\section{The law of mass action for real gases}

A gas-phase reaction at fixed temperature and pressure stops changing the composition when the Gibbs energy has reached its minimum. This section turns that condition into an equation for the fugacities, and then into relations among the equilibrium constants written with fugacities, mole fractions and concentrations.

\subsection{Premises and conventions}

The system is a closed, homogeneous gas mixture with uniform temperature $T$ and pressure $p$, and its only work is pressure--volume work. One reaction can proceed, written as
\begin{equation}
0=\sum_i \nu_i \mathrm{A}_i ,\qquad \Delta\nu=\sum_i\nu_i ,
\end{equation}
where the dimensionless numbers $\nu_i$ are positive for products, negative for reactants and zero for inert species. There is at least one reactant and one product. The amounts follow from the extent of reaction $\xi$, measured in moles:
\begin{equation}
n_i=n_{i,0}+\nu_i\xi ,\qquad n=\sum_i n_i ,\qquad x_i=\frac{n_i}{n}. \label{extent}
\end{equation}
The requirement $n_i\ge 0$ confines $\xi$ to an interval $[\xi_{\min},\xi_{\max}]$, which is taken to have nonzero length.

The standard pressure $p^\circ$ and the standard concentration $c^\circ$ are fixed constants. The standard state of species $i$ is the pure substance as an ideal gas at $T$ and $p^\circ$, and its chemical potential is $\mu_i^\circ$. Because $p^\circ$ is fixed, $\mu_i^\circ$ is a function of $T$ alone. All molar reaction quantities refer to one mole of reaction as written.

The last premise concerns the low-pressure limit: at fixed $T$ and composition, each chemical potential approaches that of an ideal gas mixture,
\begin{equation}
\lim_{p\to0}\left[\mu_i-\mu_i^\circ-RT\ln\frac{x_ip}{p^\circ}\right]=0 . \label{limit}
\end{equation}

\subsection{Fugacity}

The fundamental equation for the Gibbs energy is
\begin{equation}
dG=-S\,dT+V\,dp+\sum_i\mu_i\,dn_i . \label{fundamental}
\end{equation}
Equality of the mixed second derivatives of $G$ with respect to $p$ and $n_i$ gives
\begin{equation}
\left(\frac{\partial\mu_i}{\partial p}\right)_{T,\{n_j\}}
=\left(\frac{\partial V}{\partial n_i}\right)_{T,p,n_{j\ne i}}\equiv\bar V_i , \label{maxwell}
\end{equation}
the partial molar volume. Let $D_i$ denote the bracket in \eqref{limit}. Differentiation at fixed $T$ and composition yields
\begin{equation}
\left(\frac{\partial D_i}{\partial p}\right)_{T,x}=\bar V_i-\frac{RT}{p}.
\end{equation}
Since $D_i$ vanishes at zero pressure, integration from there to $p$ gives $D_i$ itself. The fugacity coefficient $\varphi_i$ is defined by $D_i=RT\ln\varphi_i$, so that
\begin{equation}
\ln\varphi_i=\int_0^p\left(\frac{\bar V_i}{RT}-\frac1{p'}\right)dp' . \label{phi}
\end{equation}
With the fugacity
\begin{equation}
f_i=\varphi_i x_i p , \label{fug}
\end{equation}
the chemical potential takes the form
\begin{equation}
\mu_i=\mu_i^\circ(T)+RT\ln\frac{f_i}{p^\circ}. \label{mu}
\end{equation}
The departure from ideal-gas behaviour is contained in $\varphi_i$, which in general depends on $T$, $p$ and composition. For an ideal gas mixture $\bar V_i=RT/p$, and \eqref{phi} gives $\varphi_i=1$.

\subsection{The reaction Gibbs energy}

At constant $T$ and $p$, equation \eqref{extent} gives $dn_i=\nu_i\,d\xi$. Inserting this into \eqref{fundamental} leads to
\begin{equation}
\Delta_{\mathrm r}G\equiv\left(\frac{\partial G}{\partial\xi}\right)_{T,p}=\sum_i\nu_i\mu_i . \label{drg}
\end{equation}
Thus $\Delta_{\mathrm r}G$ is the slope of $G$ at the current composition. Substitution of \eqref{mu} separates a part fixed by temperature from a part fixed by the state of the mixture:
\begin{equation}
\Delta_{\mathrm r}G=\sum_i\nu_i\mu_i^\circ(T)+RT\sum_i\nu_i\ln\frac{f_i}{p^\circ}.
\end{equation}
The sum of logarithms is the logarithm of a product. With the definitions
\begin{equation}
\Delta_{\mathrm r}G^\circ(T)=\sum_i\nu_i\mu_i^\circ(T),\qquad
Q=\prod_i\left(\frac{f_i}{p^\circ}\right)^{\nu_i}, \label{q}
\end{equation}
the result is
\begin{equation}
\Delta_{\mathrm r}G=\Delta_{\mathrm r}G^\circ+RT\ln Q . \label{isotherm}
\end{equation}
The equilibrium constant is now defined by
\begin{equation}
K(T)=\exp\left[-\frac{\Delta_{\mathrm r}G^\circ(T)}{RT}\right]. \label{kdef}
\end{equation}
Its argument contains neither $p$ nor the composition, so $K$ depends on $T$ alone once the reaction equation and $p^\circ$ have been fixed. Replacing $\Delta_{\mathrm r}G^\circ$ by $-RT\ln K$ in \eqref{isotherm} gives
\begin{equation}
\Delta_{\mathrm r}G=RT\ln\frac{Q}{K}. \label{qk}
\end{equation}

\subsection{The equilibrium condition}

For the stated system the second law requires $dG\le0$ at constant $T$ and $p$. By \eqref{drg} this means $\Delta_{\mathrm r}G\,d\xi\le0$. If $Q<K$, the slope is negative and a spontaneous change has $d\xi>0$, towards the products. If $Q>K$, it has $d\xi<0$, towards the reactants.

Equilibrium is the minimum of $G$ on the allowed interval. It remains to show that this minimum lies inside the interval, where the slope must vanish. Let the $\varphi_i$ be positive, finite and continuous functions of composition on the whole interval. Then $G=\sum_i n_i\mu_i$ is continuous up to the endpoints, because $n_i\ln x_i\to0$ when $n_i\to0$.

At $\xi_{\min}$ at least one product is exhausted, while every reactant has a positive amount. Hence $\ln Q\to-\infty$ there, and the slope of $G$ tends to $-\infty$. At $\xi_{\max}$ a reactant is exhausted and every product has a positive amount, so the slope tends to $+\infty$. The Gibbs energy therefore falls on entering the interval from either end. Its minimum is interior, and there $\Delta_{\mathrm r}G=0$. Equation \eqref{qk} then gives the law of mass action,
\begin{equation}
\boxed{\;K(T)=\prod_i\left(\frac{f_i}{p^\circ}\right)^{\nu_i}_{\mathrm{eq}}\;} \label{mass}
\end{equation}

The solution is unique if the fugacity coefficients do not depend on composition at the given $T$ and $p$. In that case \eqref{fug} and \eqref{q} give
\begin{equation}
\frac{d\ln Q}{d\xi}=\sum_i\nu_i\frac{d}{d\xi}\left(\ln n_i-\ln n\right)
=\sum_i\frac{\nu_i^2}{n_i}-\frac{(\Delta\nu)^2}{n}, \label{slope}
\end{equation}
where the sum runs over the species present. The Cauchy--Schwarz inequality states that
\begin{equation}
(\Delta\nu)^2=\left(\sum_i\frac{\nu_i}{\sqrt{n_i}}\sqrt{n_i}\right)^2
\le n\sum_i\frac{\nu_i^2}{n_i}.
\end{equation}
Equality would require the same ratio $\nu_i/n_i$ for all species, which is impossible because the $\nu_i$ have both signs. The derivative in \eqref{slope} is therefore positive. It follows that $Q$ increases strictly with $\xi$ and equals $K$ at one composition.

\subsection{Relations among the equilibrium constants}

All compositions in this subsection are equilibrium compositions. Inserting $f_i=\varphi_i x_i p$ into \eqref{mass} and collecting the factors gives
\begin{equation}
K=\prod_i\varphi_i^{\nu_i}\;\prod_i x_i^{\nu_i}\;\prod_i\left(\frac{p}{p^\circ}\right)^{\nu_i}.
\end{equation}
The exponents in the last product add up to $\Delta\nu$. Hence
\begin{equation}
\boxed{\;K=K_\varphi K_x\left(\frac{p}{p^\circ}\right)^{\Delta\nu},\quad
K_\varphi=\prod_i\varphi_i^{\nu_i},\quad K_x=\prod_i x_i^{\nu_i}\;} \label{kx}
\end{equation}
The product $K$ is fixed by $T$, whereas $K_\varphi$ and $K_x$ can vary with pressure and composition.

For concentrations $c_i=n_i/V$, define the compressibility factor $Z=pV/(nRT)$. Then
\begin{equation}
x_ip=\frac{n_i}{n}\,\frac{ZnRT}{V}=Zc_iRT .
\end{equation}
Writing $c_i=c^\circ(c_i/c^\circ)$ and repeating the collection of factors leads to
\begin{equation}
K=K_\varphi K_c\left(\frac{Zc^\circ RT}{p^\circ}\right)^{\Delta\nu},\qquad
K_c=\prod_i\left(\frac{c_i}{c^\circ}\right)^{\nu_i}. \label{kcreal}
\end{equation}
In an ideal gas mixture $K_\varphi=1$ and $Z=1$, and this reduces to
\begin{equation}
\boxed{\;K=K_c\left(\frac{c^\circ RT}{p^\circ}\right)^{\Delta\nu}\quad\text{(ideal gases)}\;} \label{kcideal}
\end{equation}
For ideal gases $K_c$ is therefore also a function of $T$ alone.

The pressure dependence of $K_x$ follows from the constancy of $K$. Let the $\varphi_i$ again be independent of composition. Taking the logarithm of \eqref{kx}, differentiating at constant $T$ and using \eqref{phi}, one finds
\begin{equation}
\left(\frac{\partial\ln K_x}{\partial p}\right)_T
=-\sum_i\nu_i\left(\frac{\bar V_i}{RT}-\frac1p\right)-\frac{\Delta\nu}{p}
=-\frac{1}{RT}\sum_i\nu_i\bar V_i . \label{press}
\end{equation}
The terms in $1/p$ cancel. A reaction with a negative reaction volume $\sum_i\nu_i\bar V_i$ thus has a $K_x$ that grows with pressure, although $K$ stays constant.

Two changes of convention alter the number $K$ without altering the equilibrium state. Multiplying all $\nu_i$ by a nonzero number $\lambda$ multiplies $\Delta_{\mathrm r}G^\circ$ by $\lambda$ and replaces $K$ by $K^\lambda$; for the reversed reaction, $\lambda=-1$ and the constant is $1/K$. Replacing $p^\circ$ by another standard pressure $p^{\circ\prime}$ gives, by \eqref{mass}, $K'=K(p^\circ/p^{\circ\prime})^{\Delta\nu}$. A value of $K$ therefore has to be accompanied by the reaction equation and the standard pressure.

\subsection{Illustration: a nitrogen--hydrogen--ammonia model mixture}

Consider the reaction
\begin{equation}
\mathrm{N_2}+3\,\mathrm{H_2}=2\,\mathrm{NH_3},\qquad \Delta\nu=2-1-3=-2 ,
\end{equation}
at $T=700$ K and $p=300$ bar, with $p^\circ=1$ bar and $c^\circ=1000$ mol\,m$^{-3}$. The thermodynamic parameters are those of a model mixture. Its standard reaction Gibbs energy at this temperature is assumed to be 55 kJ/mol. The assumed fugacity coefficients at the stated $T$ and $p$ are
\begin{equation}
\varphi_{\mathrm{N_2}}=1.14,\qquad \varphi_{\mathrm{H_2}}=1.09,\qquad \varphi_{\mathrm{NH_3}}=0.91,
\end{equation}
and they are assumed not to depend on composition. The equilibrium is therefore unique.

\paragraph{Constants.} Equation \eqref{kdef} gives $\ln K=-9.45$, or $10^5K=7.87$. The fugacity coefficients combine to
\begin{equation}
K_\varphi=\frac{\varphi_{\mathrm{NH_3}}^2}{\varphi_{\mathrm{N_2}}\varphi_{\mathrm{H_2}}^3}=0.561.
\end{equation}
Solving \eqref{kx} for $K_x$ with $\Delta\nu=-2$ yields
\begin{equation}
K_x=\frac{K}{K_\varphi}\left(\frac{p}{p^\circ}\right)^2=12.6. \label{kxnum}
\end{equation}

\paragraph{Composition.} Let the feed contain an amount $n_0$ of $\mathrm{N_2}$ and $3n_0$ of $\mathrm{H_2}$, and set $\alpha=\xi/n_0$. The amounts are $n_0(1-\alpha)$, $3n_0(1-\alpha)$ and $2n_0\alpha$, with the total $n_0(4-2\alpha)$. The mole fractions are
\begin{equation}
x_{\mathrm{N_2}}=\frac{1-\alpha}{4-2\alpha},\qquad
x_{\mathrm{H_2}}=\frac{3(1-\alpha)}{4-2\alpha},\qquad
x_{\mathrm{NH_3}}=\frac{\alpha}{2-\alpha}.
\end{equation}
Their combination in $K_x$ is
\begin{equation}
K_x=\frac{(2\alpha)^2(4-2\alpha)^2}{27(1-\alpha)^4}
=\frac{16\,\alpha^2(2-\alpha)^2}{27(1-\alpha)^4}. \label{kxalpha}
\end{equation}
Put $u=(1-\alpha)^2$, so that $\alpha(2-\alpha)=1-u$. Since $0<\alpha<1$, the positive square root of \eqref{kxalpha} applies, and
\begin{equation}
\frac{1-u}{u}=s,\qquad s=\frac{3\sqrt3}{4}\sqrt{K_x}.
\end{equation}
Hence $u=1/(1+s)$, and
\begin{equation}
\alpha=1-\frac{1}{\sqrt{1+s}}. \label{alpha}
\end{equation}
With the value in \eqref{kxnum}, $s=4.62$ and $\alpha=0.578$. The second column of the following table gives the equilibrium mole fractions. The third column results from the same $K$ when all fugacity coefficients are set to one.

\begin{center}
\begin{tabular}{lcc}
\hline
 & real-gas model & ideal gases\\
\hline
$K_x$ & 12.6 & 7.08\\
$\alpha$ & 0.578 & 0.526\\
$x_{\mathrm{N_2}}$ & 0.148 & 0.161\\
$x_{\mathrm{H_2}}$ & 0.445 & 0.482\\
$x_{\mathrm{NH_3}}$ & 0.406 & 0.357\\
\hline
\end{tabular}
\end{center}

In this model $K_\varphi<1$, so $K_x$ exceeds its ideal-gas value. By \eqref{alpha}, $\alpha$ increases with $K_x$, and the real-gas mixture contains more ammonia.

\paragraph{Direction of change.} Before equilibrium, at $\alpha=0.3$, the right-hand side of \eqref{kxalpha} equals 0.642. Multiplication by $K_\varphi(p/p^\circ)^{-2}$ gives $Q$, and $Q/K=0.0508$. From \eqref{qk}, $\Delta_{\mathrm r}G=-17.3$ kJ/mol. The negative sign means that the reaction proceeds towards ammonia.

\paragraph{Concentrations.} Equation \eqref{kcreal} also needs $Z$, and hence a volume. Assume that, at this temperature and up to the stated pressure, $\bar V_i=RT/p+b_i$ with constants $b_i$. Then \eqref{phi} gives $\ln\varphi_i=b_ip/(RT)$, which fixes each $b_i$ from the assumed $\varphi_i$. Summing the partial molar volumes gives
\begin{equation}
Z=\frac{p}{RT}\sum_i x_i\bar V_i=1+\sum_i x_i\ln\varphi_i=1.02.
\end{equation}
Therefore
\begin{equation}
K_c=\frac{K}{K_\varphi}\left(\frac{Zc^\circ RT}{p^\circ}\right)^2=0.494.
\end{equation}
For ideal gases with the same $K$, equation \eqref{kcideal} gives $K_c=0.267$. The two compositions and the two values of $K_c$ differ, while both equilibria satisfy \eqref{mass} with the same $K(T)$.

The equilibrium value of $\alpha$ is plotted against pressure at $T=700$ K for the same feed, once with $\ln\varphi_i=b_ip/(RT)$ and once for ideal gases with the same $K$. Both curves rise with pressure, and the real-gas curve draws away from the ideal one, reaching 0.578 against 0.526 at 300 bar.

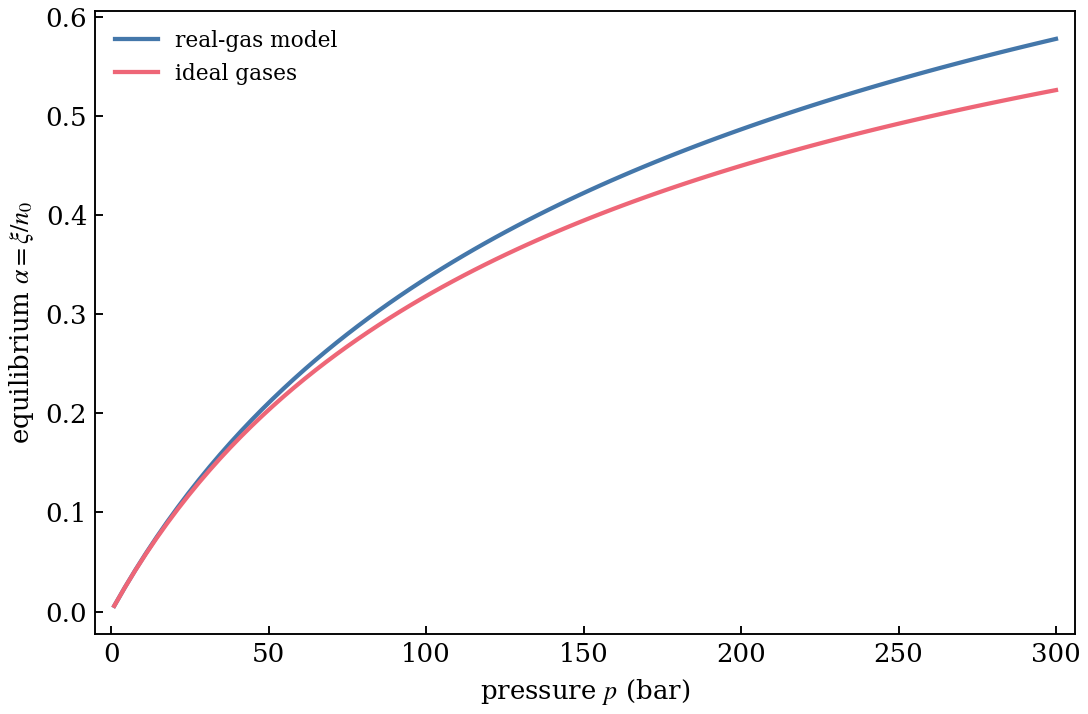

